# Polarisation four-vector and covariant spin projector

An electron beam of one momentum $\mathbf p$ has a spin state fixed by three numbers, the components of its rest-frame polarisation vector $\boldsymbol\zeta$. This page packs them into a four-vector $s^\mu$ and writes the beam's density matrix in covariant form. Two derivations follow, then their premises, then the numbers for a model beam of secondary electrons from magnetised iron.

## Conventions and statement

Units have $\hbar=c=1$ until the last section. The metric is $(+,-,-,-)$, with $p^\mu=(E,\mathbf p)$ and $E=\sqrt{m^2+\mathbf p^2}>0$. For any four-vector, $\not a=a_\mu\gamma^\mu=a^0\gamma^0-\mathbf a\cdot\boldsymbol\gamma$. The Dirac representation is used, in $2\times2$ blocks:

$$
\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\-\boldsymbol\sigma&0\end{pmatrix},\quad
\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
$$

Two further matrices are $\boldsymbol\alpha=\gamma^0\boldsymbol\gamma$ and $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$.

Spinors are normalised to $\bar uu=2m$, where $\bar u=u^\dagger\gamma^0$. A beam that contains the states $u_i$ with weights $w_i\ge0$, $\sum_iw_i=1$, has the density matrix $\rho=\sum_iw_iu_i\bar u_i$. It is pure if it can be written as $u\bar u$ with a single $u$, which means that it has rank one.

The two-component spin density matrix is

$$
r=\tfrac12(1+\boldsymbol\sigma\cdot\boldsymbol\zeta),\qquad w_\pm=\tfrac12(1\pm|\boldsymbol\zeta|),
$$

where $w_\pm$ are its eigenvalues. They are weights, so $|\boldsymbol\zeta|\le1$.

**Result.** With

$$
s^0=\frac{\mathbf p\cdot\boldsymbol\zeta}{m},\qquad
\mathbf s=\boldsymbol\zeta+\frac{\mathbf p\,(\mathbf p\cdot\boldsymbol\zeta)}{m(E+m)},
$$

the following hold:

- $s\cdot p=0$ and $s\cdot s=-|\boldsymbol\zeta|^2$.
- $Q=\tfrac12(1+\gamma_5\not s)$ commutes with $\not p$, and is a projector if and only if $|\boldsymbol\zeta|=1$.
- $\rho=(\not p+m)\,\tfrac12(1+\gamma_5\not s)$, which is pure if and only if $|\boldsymbol\zeta|=1$.

## Route 1: boost the rest-frame state

**The state at rest.** A positive-energy spinor at rest is $u_R=\sqrt{2m}\,(\chi,0)^T$ with $\chi^\dagger\chi=1$. Averaging $u_R\bar u_R$ over the beam gives

$$
\rho_R=2m\begin{pmatrix}r&0\\0&0\end{pmatrix}.
$$

Put $s_R=(0,\boldsymbol\zeta)$, so that $\not s_R=-\boldsymbol\gamma\cdot\boldsymbol\zeta$. Block multiplication yields

$$
\gamma_5\not s_R=\begin{pmatrix}\boldsymbol\sigma\cdot\boldsymbol\zeta&0\\0&-\boldsymbol\sigma\cdot\boldsymbol\zeta\end{pmatrix}.
$$

Three facts can be read off. This matrix commutes with $\gamma^0$. Its square is $|\boldsymbol\zeta|^2$ times the unit matrix. And since $\tfrac12(1+\gamma^0)$ selects the upper block,

$$
\rho_R=(m\gamma^0+m)\,\tfrac12(1+\gamma_5\not s_R).
$$

**The boost matrix.** Let $\mathbf n=\mathbf p/|\mathbf p|$ and define the rapidity $\eta$ by $\cosh\eta=E/m$ and $\sinh\eta=|\mathbf p|/m$. The spinor boost from rest to $\mathbf p$ is

$$
S=e^{\eta\,\boldsymbol\alpha\cdot\mathbf n/2},\qquad
S^2=\cosh\eta+\boldsymbol\alpha\cdot\mathbf n\,\sinh\eta,
$$

where the second form uses $(\boldsymbol\alpha\cdot\mathbf n)^2=1$. If a matrix $X$ anticommutes with $\boldsymbol\alpha\cdot\mathbf n$, then $XS^{-1}=SX$ and therefore $SXS^{-1}=S^2X$. If it commutes, $SXS^{-1}=X$.

The matrix $\gamma^0$ anticommutes with $\boldsymbol\alpha\cdot\mathbf n$, and $\boldsymbol\alpha\gamma^0=-\boldsymbol\gamma$. Hence

$$
S\gamma^0S^{-1}=\gamma^0\cosh\eta-\boldsymbol\gamma\cdot\mathbf n\,\sinh\eta=\frac{\not p}{m}.
$$

**The boosted polarisation.** Split $\boldsymbol\zeta=\zeta_\parallel\mathbf n+\boldsymbol\zeta_\perp$. The matrix $\boldsymbol\gamma\cdot\boldsymbol\zeta_\perp$ anticommutes with both factors of $\gamma^0\,\boldsymbol\gamma\cdot\mathbf n$, so it commutes with their product and is unchanged. The matrix $\boldsymbol\gamma\cdot\mathbf n$ anticommutes with that product, and $(\boldsymbol\gamma\cdot\mathbf n)^2=-1$, which gives

$$
S\,\boldsymbol\gamma\cdot\mathbf n\,S^{-1}=\boldsymbol\gamma\cdot\mathbf n\,\cosh\eta-\gamma^0\sinh\eta.
$$

Collecting terms,

$$
S\not s_RS^{-1}=\gamma^0\zeta_\parallel\sinh\eta-\boldsymbol\gamma\cdot\left(\boldsymbol\zeta_\perp+\zeta_\parallel\mathbf n\cosh\eta\right)\equiv\not s.
$$

The time component is $s^0=\zeta_\parallel|\mathbf p|/m=\mathbf p\cdot\boldsymbol\zeta/m$. The space part is

$$
\mathbf s=\boldsymbol\zeta+(\cosh\eta-1)\,\zeta_\parallel\mathbf n
=\boldsymbol\zeta+\frac{E-m}{m\,\mathbf p^2}\,\mathbf p\,(\mathbf p\cdot\boldsymbol\zeta),
$$

and $\mathbf p^2=(E-m)(E+m)$ turns the coefficient into $1/[m(E+m)]$. This is the stated four-vector. At $\mathbf p=0$, where $\mathbf n$ is undefined, $S=1$ and the formula returns $s_R$.

**Carrying the rest-frame facts over.** The matrix $\gamma_5$ commutes with $\boldsymbol\alpha$, hence with $S$, so $S\gamma_5\not s_RS^{-1}=\gamma_5\not s$. A similarity transformation preserves products, which gives two statements at once:

$$
[\gamma_5\not s,\not p]=0,\qquad(\gamma_5\not s)^2=|\boldsymbol\zeta|^2.
$$

The Clifford algebra evaluates the same expressions as

$$
[\gamma_5\not s,\not p]=\gamma_5(\not s\not p+\not p\not s)=2(s\cdot p)\gamma_5,\qquad
(\gamma_5\not s)^2=-\not s\not s=-s\cdot s.
$$

Comparison yields $s\cdot p=0$ and $s\cdot s=-|\boldsymbol\zeta|^2$.

**The density matrix.** The moving spinor is $u=Su_R$. Since $S$ is Hermitian and $S\gamma^0=\gamma^0S^{-1}$, its adjoint is $\bar u=u_R^\dagger S\gamma^0=\bar u_RS^{-1}$. Therefore

$$
\rho=S\rho_RS^{-1}=(\not p+m)\,\tfrac12(1+\gamma_5\not s).
$$

**Purity and the projector.** The eigenvalues of $\rho$ are those of $\rho_R$, namely $m(1+|\boldsymbol\zeta|)$, $m(1-|\boldsymbol\zeta|)$, 0 and 0. The rank is one if and only if $|\boldsymbol\zeta|=1$. For the spin factor alone,

$$
Q^2-Q=\tfrac14\left(|\boldsymbol\zeta|^2-1\right),
$$

so $Q$ is a projector under the same condition. This completes the first derivation.

## Route 2: solve at fixed momentum and expand

This route stays in one frame. It solves the Dirac equation at momentum $\mathbf p$, finds the general matrix that the equation allows, and fixes its coefficients by traces.

**Spinors.** Write $u=\sqrt{E+m}\,(\varphi,\varphi')^T$. The lower row of $(\not p-m)u=0$ reads $\boldsymbol\sigma\cdot\mathbf p\,\varphi=(E+m)\varphi'$, so

$$
u=\sqrt{E+m}\begin{pmatrix}\varphi\\[2pt]\dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\varphi\end{pmatrix}.
$$

The upper row, $(E-m)\varphi=\boldsymbol\sigma\cdot\mathbf p\,\varphi'$, is then satisfied because $(\boldsymbol\sigma\cdot\mathbf p)^2=\mathbf p^2=E^2-m^2$. For two such spinors,

$$
\bar u_au_b=(E+m)\left[1-\frac{E-m}{E+m}\right]\varphi_a^\dagger\varphi_b=2m\,\varphi_a^\dagger\varphi_b .
$$

Let the beam contain the orthonormal eigenvectors $\varphi_\pm$ of $r$ with the weights $w_\pm$. In this route $\boldsymbol\zeta$ is thus defined by the upper components: $\sum_\pm w_\pm\varphi_\pm^\dagger\boldsymbol\sigma\varphi_\pm=\boldsymbol\zeta$.

**The matrices that the Dirac equation allows.** Let $P=(\not p+m)/(2m)$. From $\not p\not p=m^2$ it follows that $P^2=P$, and $\mathrm{Tr}\,P=2$, so $P$ has rank two. Since $Pu=u$ and $\bar uP=\bar u$, the density matrix obeys $P\rho P=\rho$. Matrices with this property form a space of dimension $2^2=4$.

A basis of that space is found as follows. The vectors orthogonal to the timelike $p$ form a three-dimensional spacelike subspace. Choose $n_1,n_2,n_3$ in it with $n_a\cdot n_b=-\delta_{ab}$. Because $\not n_a$ anticommutes with $\not p$, and so does $\gamma_5$, the product $\gamma_5\not n_a$ commutes with $\not p$ and with $P$. The four matrices $P$ and $P\gamma_5\not n_a$ therefore belong to the space. Their traces are

$$
\mathrm{Tr}(PP)=2,\qquad \mathrm{Tr}(PP\gamma_5\not n_a)=0,\qquad
\mathrm{Tr}(P\gamma_5\not n_aP\gamma_5\not n_b)=-\mathrm{Tr}(P\not n_a\not n_b)=2\delta_{ab}.
$$

They are linearly independent and span the space. Consequently

$$
\rho=P\,(a+\gamma_5\not b),\qquad b\cdot p=0,
$$

with a number $a$ and a four-vector $b$ that is a combination of the $n_a$.

**Fixing the coefficients.** The normalisation gives $\mathrm{Tr}\,\rho=2m$, while the expansion gives $\mathrm{Tr}\,\rho=2a$. Hence $a=m$. For $b$, take the axial current $A^\mu=\mathrm{Tr}(\rho\gamma^\mu\gamma_5)$. The term with $a$ has a vanishing trace. In the other term,

$$
A^\mu=\mathrm{Tr}(\gamma_5P\gamma_5\not b\gamma^\mu)=\frac{1}{2m}\mathrm{Tr}\big[(m-\not p)\not b\gamma^\mu\big]=2b^\mu,
$$

since the trace of three gamma matrices vanishes. Define $s=b/m$. Then $A^\mu=2ms^\mu$ and

$$
\rho=mP(1+\gamma_5\not s)=(\not p+m)\,\tfrac12(1+\gamma_5\not s).
$$

**The components of $s$.** They follow from the explicit spinors, since $A^\mu$ is the beam average of $\bar u\gamma^\mu\gamma_5u$. The time component is the average of $u^\dagger\gamma_5u$, whose two cross terms are equal:

$$
2ms^0=(E+m)\,\frac{2\,\mathbf p\cdot\boldsymbol\zeta}{E+m}=2\,\mathbf p\cdot\boldsymbol\zeta .
$$

For the space part, $\gamma^0\boldsymbol\gamma\gamma_5=\boldsymbol\Sigma$, and the Pauli algebra gives

$$
(\boldsymbol\sigma\cdot\mathbf p)\,\boldsymbol\sigma\,(\boldsymbol\sigma\cdot\mathbf p)=2\mathbf p\,(\boldsymbol\sigma\cdot\mathbf p)-\mathbf p^2\boldsymbol\sigma .
$$

With these,

$$
2m\mathbf s=(E+m)\left[\left(1-\frac{\mathbf p^2}{(E+m)^2}\right)\boldsymbol\zeta+\frac{2\mathbf p\,(\mathbf p\cdot\boldsymbol\zeta)}{(E+m)^2}\right]
=2m\boldsymbol\zeta+\frac{2\mathbf p\,(\mathbf p\cdot\boldsymbol\zeta)}{E+m}.
$$

Division by $2m$ reproduces the stated components.

**Invariants, commutation and purity.** The condition $b\cdot p=0$ is $s\cdot p=0$. As $s$ is a combination of the $n_a$, the matrix $\gamma_5\not s$ commutes with $\not p$. For $s\cdot s$, evaluate $\mathrm{Tr}\,\rho^2$ twice. The orthogonal spinors give

$$
\mathrm{Tr}\,\rho^2=4m^2(w_+^2+w_-^2)=2m^2(1+|\boldsymbol\zeta|^2),
$$

and the covariant form gives

$$
\mathrm{Tr}\,\rho^2=m^2\,\mathrm{Tr}\big[P(1-s\cdot s+2\gamma_5\not s)\big]=2m^2(1-s\cdot s).
$$

Hence $s\cdot s=-|\boldsymbol\zeta|^2$. The rank of $\rho$ is the number of non-zero weights $w_\pm$, so $\rho$ is pure if and only if $w_-=0$, that is, $|\boldsymbol\zeta|=1$. Finally, $(\gamma_5\not s)^2=-s\cdot s=|\boldsymbol\zeta|^2$ makes $Q^2=Q$ equivalent to the same condition. This completes the second derivation.

## What each route assumes

Both routes take a free particle with $m>0$, positive energy and one sharp momentum.

| | Route 1 | Route 2 |
|---|---|---|
| Meaning of $\boldsymbol\zeta$ | polarisation in the rest frame | polarisation of the upper components at momentum $\mathbf p$ |
| Lorentz transformation of spinors | required, as a boost without rotation | not used |
| Dirac equation | solved at rest | solved at momentum $\mathbf p$ |
| Source of $s^\mu$ | boost of $(0,\boldsymbol\zeta)$ | axial current |
| Source of the form of $\rho$ | similarity transformation | dimension count and traces |

The two meanings of $\boldsymbol\zeta$ coincide. Both routes end with the same map from $\boldsymbol\zeta$ to $s$, and this map can be inverted:

$$
\boldsymbol\zeta=\mathbf s-\frac{\mathbf p\,s^0}{E+m}.
$$

One density matrix therefore belongs to one $\boldsymbol\zeta$, whichever definition is taken. The absence of a rotation in Route 1 matters for this agreement: if the rest-frame spin is first rotated by $R$, then $R\boldsymbol\zeta$ takes the place of $\boldsymbol\zeta$ in every formula.

## Model beam: secondary electrons from magnetised iron

**Polarisation at emission.** The compiled spin moment of bcc iron is 2.13 $\mu_B$ per atom (Ekholm 2018). The model assigns one $\mu_B$ to each unpaired electron spin. It further assumes that 8 electrons per atom contribute equally to the emission and keep their spin. The degree of polarisation is then

$$
|\boldsymbol\zeta|=\frac{\mu_{\text{spin}}}{N\mu_B},
$$

where $N$ is the assumed number of contributing electrons. This gives 0.266, a result of the model. The vector $\boldsymbol\zeta$ points opposite to the magnetisation, because the electron's spin moment is antiparallel to its spin.

**Kinematics.** The electrons have a kinetic energy $K$ of 50 keV after acceleration. With $c$ restored, $\gamma=1+K/(mc^2)$ and $\beta\gamma=\sqrt{\gamma^2-1}$. The values are $\gamma=$ 1.098 and $|\mathbf p|c=$ 232 keV. The model takes $\boldsymbol\zeta$ to be unchanged by the acceleration and sets it at 60° to the beam axis.

| Quantity | Formula | Value |
|---|---|---|
| longitudinal part of $\boldsymbol\zeta$ | $\zeta_\parallel$ | 0.133 |
| transverse part of $\boldsymbol\zeta$ | $\zeta_\perp$ | 0.231 |
| time component | $s^0=\beta\gamma\,\zeta_\parallel$ | 0.0603 |
| longitudinal component | $s_\parallel=\gamma\,\zeta_\parallel$ | 0.146 |
| transverse component | $s_\perp=\zeta_\perp$ | 0.231 |
| larger weight | $w_+$ | 0.633 |
| smaller weight | $w_-$ | 0.367 |

The vector $\mathbf s$ lies at 57.6° to the beam axis, closer to it than $\boldsymbol\zeta$, because the boost stretches the longitudinal part alone. The invariant $-s\cdot s$ equals 0.07089, the square of the polarisation. Both weights are non-zero, so the beam is mixed, and acceleration does not change this, because the model takes $\boldsymbol\zeta$ to be unchanged by it.

**Mean Dirac spin.** Route 2 gave $2m\mathbf s$ as the beam average of $u^\dagger\boldsymbol\Sigma u$. From $\bar u\gamma^0u=2E$, the normalised mean is

$$
\langle\boldsymbol\Sigma\rangle=\frac{m\mathbf s}{E}\quad(c=1).
$$

Its longitudinal part is $\zeta_\parallel$ and its transverse part is $\zeta_\perp/\gamma$. For the model beam the transverse part is 0.210, compared with 0.231 in the rest frame. The vector $\langle\boldsymbol\Sigma\rangle$ must therefore be kept apart from $\boldsymbol\zeta$ and $\mathbf s$ when a transverse polarisation is quoted.

Dividing $\mathbf s$ by $E/m=\gamma$ turns it into the mean Dirac spin, and the plot shows the components of both vectors against the kinetic energy, with $|\boldsymbol\zeta|$ fixed at 0.266 and $\boldsymbol\zeta$ at 60° to the beam axis. As the energy rises, $s_\parallel$ grows while $s_\perp$ keeps its rest-frame value, whereas $\langle\boldsymbol\Sigma\rangle$ keeps its longitudinal part and loses its transverse part. At the marked energy of the model beam both changes are still small.

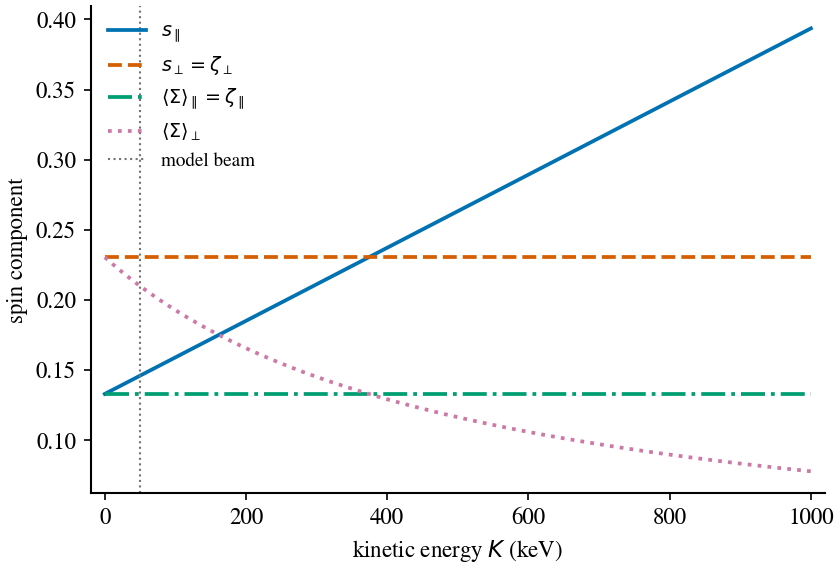

